## Appendix: Minimum isolation resistor for secondary protection

**Circuit and conventions.** A pad is connected to a primary clamp, which leads to ground. A series resistor $R>0$ connects the pad to the gate of an input transistor, and a secondary clamp leads from that gate to ground. All voltages are measured from ground, and currents count as positive when they flow from the pad towards ground. The discharge is positive. The source and body of the transistor are at ground, so the gate voltage is the voltage across the gate oxide. The oxide conducts no current, and $V_{ox}$ denotes the highest gate voltage permitted during the discharge. Inductance and the resistance of the ground line are left out of the model.

Each clamp $k=1,2$ (primary, secondary) is piecewise linear:

$$
i_k(v)=\begin{cases}0, & v\le V_k,\\ (v-V_k)/R_k, & v>V_k,\end{cases}\qquad R_k>0 .
$$

A conducting clamp therefore has the voltage $V_k+R_kI$ at the current $I$.

### Problem 1. The pad voltage set by the primary clamp

A capacitor charged to $V_0>V_1$ is connected to the pad through a resistor $R_0$. The branch to the gate is disconnected. Find the pad voltage $V_{p0}$ at the start of the discharge, and show that it is the highest pad voltage of the discharge.

**Solution.** Let $u$ be the capacitor voltage. While the primary clamp conducts, the same current $I_1$ flows through $R_0$ and the clamp:

$$
u=R_0I_1+V_1+R_1I_1
\quad\Rightarrow\quad
I_1=\frac{u-V_1}{R_0+R_1}.
$$

At the start $u=V_0$, so

$$
V_{p0}=V_1+R_1\frac{V_0-V_1}{R_0+R_1}=\frac{R_0V_1+R_1V_0}{R_0+R_1}.
$$

For $u>V_1$ the current is positive and discharges the capacitor. Hence $u$ falls, and with it the pad voltage $V_1+R_1I_1$. The initial value $V_{p0}$ is the highest one.

### Problem 2. The gate voltage behind the resistor

The pad is now held at a constant voltage $V_p$, and the gate branch is connected. Find the steady gate voltage $V_g$ as a function of $R$.

**Solution.** In the steady state the gate capacitance draws no current, so the current through $R$ equals the current through the secondary clamp.

If $V_p\le V_2$, the choice $V_g=V_p$ gives zero current in both elements and satisfies this balance.

If $V_p>V_2$, the clamp must conduct. With the clamp off, no current would flow through $R$, and the gate would be at $V_p>V_2$, which contradicts the off state. The loop from pad to ground then gives

$$
V_p=RI+V_2+R_2I
\quad\Rightarrow\quad
I=\frac{V_p-V_2}{R+R_2},
$$

and the gate voltage is

$$
V_g=V_2+R_2\,\frac{V_p-V_2}{R+R_2}=\frac{R\,V_2+R_2V_p}{R+R_2}.
$$

This is a weighted mean of $V_2$ and $V_p$. It tends to $V_p$ for $R\to0$ and to $V_2$ for $R\to\infty$. Its derivative,

$$
\frac{dV_g}{dR}=-\frac{R_2(V_p-V_2)}{(R+R_2)^2}<0,
$$

shows that a larger resistor lowers the gate voltage throughout this range.

### Problem 3. The minimum resistor

Let $V_2<V_{ox}<V_p$. For which values of $R$ does the steady gate voltage satisfy $V_g\le V_{ox}$?

**Solution.** Insert the result of Problem 2:

$$
R_2\,\frac{V_p-V_2}{R+R_2}\le V_{ox}-V_2 .
$$

Both $R+R_2$ and $V_{ox}-V_2$ are positive, so the inequality keeps its direction when it is solved for $R$:

$$
R\ge R_2\frac{V_p-V_2}{V_{ox}-V_2}-R_2
=R_2\,\frac{(V_p-V_2)-(V_{ox}-V_2)}{V_{ox}-V_2}.
$$

The two terms $V_2$ in the numerator cancel, which leaves

$$
\boxed{\,R\ge R_{min}=R_2\,\frac{V_p-V_{ox}}{V_{ox}-V_2}\,}
$$

Each step can be reversed, so the condition is necessary and sufficient. Equality puts the gate at $V_{ox}$, and $R>R_{min}$ puts it strictly below.

The formula can be read as a ratio of voltage to current. At the limit the secondary clamp carries

$$
I_{ox}=\frac{V_{ox}-V_2}{R_2},
$$

and the resistor must drop $V_p-V_{ox}$ at this current. Their ratio is $R_{min}$.

The two inequalities in the premise have separate roles. If $V_p\le V_{ox}$, the gate satisfies $V_g\le V_p\le V_{ox}$ for every $R$. If $V_p>V_2\ge V_{ox}$, then $V_g>V_2\ge V_{ox}$ for every finite $R$, and no resistor meets the requirement.

### Problem 4. The load of the gate branch on the pad

In the circuit of Problem 1 the capacitor voltage is held at its initial value $V_0$, and the gate branch is connected. The branch draws current from the pad and lowers its voltage. Find the minimum resistor with this load included, as long as the primary clamp conducts, and compare it with the value that follows from the unloaded pad voltage $V_{p0}$.

**Solution.** Let $I$ be the current into the gate branch and $V_p$ the loaded pad voltage. Current balance at the pad reads

$$
\frac{V_0-V_p}{R_0}=\frac{V_p-V_1}{R_1}+I .
$$

Solving for $V_p$ gives

$$
V_p=V_{p0}-R_TI,\qquad R_T=\frac{R_0R_1}{R_0+R_1}.
$$

Seen from the gate branch, the pad is a source $V_{p0}$ with the internal resistance $R_T$. This resistance is in series with $R$, so the gate voltage is that of Problem 2 with $V_p$ replaced by $V_{p0}$ and $R$ by $R+R_T$:

$$
V_g=V_2+R_2\frac{V_{p0}-V_2}{R+R_T+R_2}.
$$

The condition $V_g\le V_{ox}$ becomes

$$
R\ge R_2\,\frac{V_{p0}-V_{ox}}{V_{ox}-V_2}-R_T .
$$

The unloaded pad voltage thus demands a resistor that is larger by $R_T$ than the loaded circuit requires. A design based on $V_{p0}$ is on the safe side.

The primary clamp conducts at the limit if $V_{p0}-R_TI_{ox}>V_1$. For a larger $R$ the current $I$ is smaller and the pad voltage higher, so the clamp then conducts as well.

### Problem 5. The gate during the transient

The gate node has a capacitance $C_g$ to ground and starts at zero voltage. The source capacitor starts at $V_0$ and discharges freely.

(a) Let $V_2<V_{ox}<V_{p0}$, and let $R\ge R_{min}$ with $V_p=V_{p0}$ in the formula of Problem 3. Show that the gate voltage $v(t)$ never exceeds $V_{ox}$.

(b) Show that for a pad held at a constant $V_p$ the gate does cross $V_{ox}$ if $R<R_{min}$, and find the time this takes from the moment when $v=V_2$.

**Solution (a).** Let $u$, $v_p$ and $v$ be the voltages of the source capacitor, the pad and the gate. The balances at pad and gate are

$$
\frac{u-v_p}{R_0}=i_1(v_p)+\frac{v_p-v}{R},
\qquad
C_g\frac{dv}{dt}=\frac{v_p-v}{R}-i_2(v).
$$

*First step: $u\le V_0$.* If $v_p$ were larger than both $u$ and $v$, the left side of the pad balance would be negative and the right side positive, because $i_1\ge0$. Hence $v_p$ is at most the larger of $u$ and $v$. The capacitor with the larger voltage therefore receives no charging current from the pad, and the larger of $u$ and $v$ cannot increase. It starts at $V_0$, so $u\le V_0$ at all times.

*Second step: $v_p\le V_{p0}$ whenever $v_p\ge v$.* In this case the last term of the pad balance is not negative, and

$$
\frac{v_p}{R_0}+i_1(v_p)\le\frac{u}{R_0}\le\frac{V_0}{R_0}.
$$

The left side increases strictly with $v_p$. By Problem 1 it equals $V_0/R_0$ at $v_p=V_{p0}$. Hence $v_p\le V_{p0}$.

*Third step: $v$ falls whenever $v>V_{ox}$.* If $v_p<v$, the resistor removes charge from the gate, and so does the conducting clamp. If $v_p\ge v$, the second step gives

$$
\frac{v_p-v}{R}<\frac{V_{p0}-V_{ox}}{R}\le\frac{V_{ox}-V_2}{R_2}<\frac{v-V_2}{R_2}=i_2(v).
$$

The middle inequality is the condition $R\ge R_{min}$. In both cases $dv/dt<0$.

Suppose now that $v(t_1)>V_{ox}$ at some time $t_1$. Since $v$ is continuous and starts at zero, there is a last earlier time $t_0$ with $v(t_0)=V_{ox}$. Between $t_0$ and $t_1$ the gate is above $V_{ox}$ and its voltage falls, so $v(t_1)<V_{ox}$. This is a contradiction, and therefore $v\le V_{ox}$ throughout the discharge.

**Solution (b).** Count time from the moment when $v=V_2$. With $v_p=V_p$ and the secondary clamp conducting, the gate balance is linear, and its solution is

$$
v(t)=V_g-(V_g-V_2)\,e^{-t/\tau},\qquad \tau=C_g\frac{RR_2}{R+R_2},
$$

where $V_g$ is the steady value of Problem 2. If $R<R_{min}$, then $V_g>V_{ox}$ by Problem 3, and setting $v=V_{ox}$ gives the finite crossing time

$$
t_\times=\tau\ln\frac{V_g-V_2}{V_g-V_{ox}} .
$$

### Problem 6. Tolerances and the length of a polysilicon resistor

The parameters of the circuit are known within limits. A polysilicon strip of width $W$ and length $L$ has the nominal sheet resistance $R_s$ and carries a uniform current along its length. Its resistance stays within a fraction $\delta<1$ of the nominal value, with fabrication and heating during the discharge included. Which limits enter $R_{min}$, and how long must the strip be?

**Solution.** For $V_2<V_{ox}<V_p$ the derivatives of $R_{min}$ are

$$
\frac{\partial R_{min}}{\partial V_p}=\frac{R_2}{V_{ox}-V_2}>0,\qquad
\frac{\partial R_{min}}{\partial R_2}=\frac{V_p-V_{ox}}{V_{ox}-V_2}>0,
$$

$$
\frac{\partial R_{min}}{\partial V_2}=\frac{R_2(V_p-V_{ox})}{(V_{ox}-V_2)^2}>0,\qquad
\frac{\partial R_{min}}{\partial V_{ox}}=-\frac{R_2(V_p-V_2)}{(V_{ox}-V_2)^2}<0 .
$$

The pad voltage of Problem 1 in turn rises with both parameters of the primary clamp:

$$
\frac{\partial V_{p0}}{\partial V_1}=\frac{R_0}{R_0+R_1}>0,\qquad
\frac{\partial V_{p0}}{\partial R_1}=\frac{R_0(V_0-V_1)}{(R_0+R_1)^2}>0 .
$$

The largest $R_{min}$ therefore follows from the upper limits of $V_1$, $R_1$, $V_2$ and $R_2$ together with the lower limit of $V_{ox}$, provided that these limits satisfy $V_2<V_{ox}<V_{p0}$.

The strip consists of $L/W$ squares in series, so its nominal resistance is $R_{nom}=R_sL/W$. Its lowest resistance $(1-\delta)R_{nom}$ must reach $R_{min}$:

$$
L\ge L_{min}=\frac{W}{R_s}\,\frac{R_{min}}{1-\delta}.
$$

### Problem 7. A low-speed reset pin

The reset pin of a model circuit is to withstand the discharge of Problem 1. Its isolation resistor is a polysilicon strip. The table lists the data. Clamp parameters are upper limits, and $V_{ox}$ is a lower limit.

| Quantity | Value | Status |
|---|---|---|
| source voltage $V_0$ | 2000 V | given |
| source resistance $R_0$ | 1500 Ω | given |
| primary clamp $V_1$ | 7 V | assumed |
| primary clamp $R_1$ | 3 Ω | assumed |
| secondary clamp $V_2$ | 5.2 V | assumed |
| secondary clamp $R_2$ | 50 Ω | assumed |
| permitted gate voltage $V_{ox}$ | 6 V | assumed |
| sheet resistance $R_s$ | 200 Ω per square | assumed |
| resistance tolerance $\delta$ | 0.2 | assumed |
| strip width $W$ | 2 µm | given |
| capacitance at the gate node $C_g$ | 1 pF | assumed |
| switching threshold as a fraction $\theta$ of the supply voltage | 0.7 | assumed |
| permitted delay $t_a$ of the reset signal | 100 ns | given |

In normal operation the signal lies between zero and the supply voltage, and both clamps are assumed to be off in this range.

(a) Find the minimum resistor and the minimum strip length.

(b) Find the longest strip that the permitted delay allows.

(c) Check a strip of length 10 µm.

**Solution (a).** The primary clamp carries 1.33 A at the start of the discharge, and the unloaded pad voltage is

$$
V_{p0}=V_1+R_1\frac{V_0-V_1}{R_0+R_1},
$$

that is, 10.98 V. This exceeds $V_{ox}$, and $V_{ox}$ exceeds $V_2$, so the premise of Problem 3 is met. The result of that problem,

$$
R_{min}=R_2\,\frac{V_{p0}-V_{ox}}{V_{ox}-V_2},
$$

gives a minimum resistance of **311 Ω**. At this limit the secondary clamp carries 16 mA. The load correction of Problem 4 would lower the minimum by $R_T$, which is 2.99 Ω. It is left out, which keeps the design on the safe side.

With the tolerance of the strip, the nominal resistance must be at least 389 Ω. The minimum strip length is 3.89 µm.

**Solution (b).** Let the reset signal at the pad step from zero to the supply voltage $V_{DD}$. With both clamps off, the gate voltage obeys $RC_g\,dv/dt=V_{DD}-v$, and it reaches $\theta V_{DD}$ after

$$
t_d=RC_g\int_0^{\theta}\frac{dx}{1-x}=RC_g\ln\frac{1}{1-\theta}.
$$

The highest resistance of the strip, $(1+\delta)R_sL/W$, must keep $t_d\le t_a$. Hence

$$
L\le L_{max}=\frac{W}{R_s(1+\delta)}\,\frac{t_a}{C_g\ln[1/(1-\theta)]},
$$

which is 692 µm. Protection sets the lower end of the permitted range of lengths, and the delay sets the upper end.

**Solution (c).** The chosen length lies between $L_{min}$ and $L_{max}$. The nominal resistance is 1000 Ω, and the tolerance places the actual resistance between 800 Ω and 1200 Ω.

The lowest resistance gives the highest gate voltage. With the pad held at $V_{p0}$, Problem 2 yields

$$
V_g=V_2+R_2\,\frac{V_{p0}-V_2}{(1-\delta)R_{nom}+R_2},
$$

or 5.54 V, which is below the permitted 6 V. By Problem 5 the gate also stays within this limit during the transient. The highest resistance gives the longest delay, 1.44 ns, which is shorter than the permitted 100 ns. The strip meets both requirements of the model pin.

The strip length $L$ is varied in the figure, which shows the steady gate voltage at the lowest strip resistance $(1-\delta)R_sL/W$, with the pad held at 10.98 V and all other data as in the table. The gate voltage falls steeply at first, reaches the permitted 6 V at $L_{min}$, and then decreases ever more slowly. At the chosen length of 10 µm it lies below the limit.

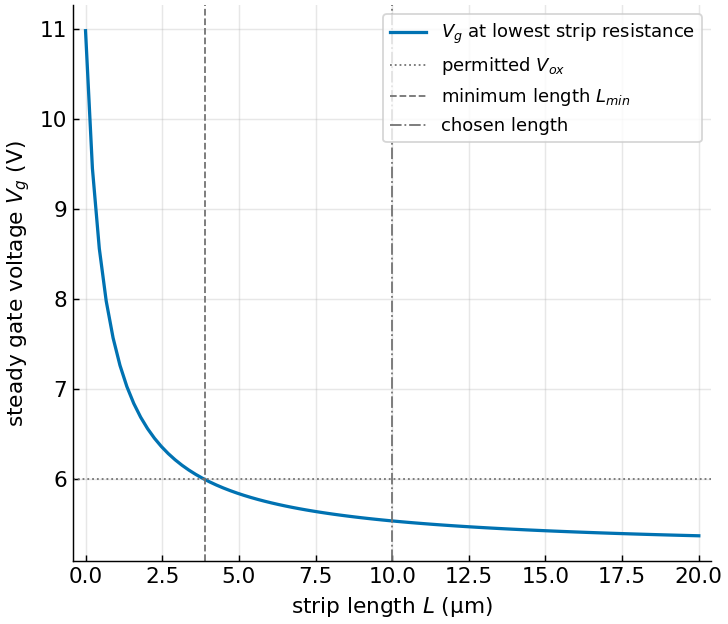

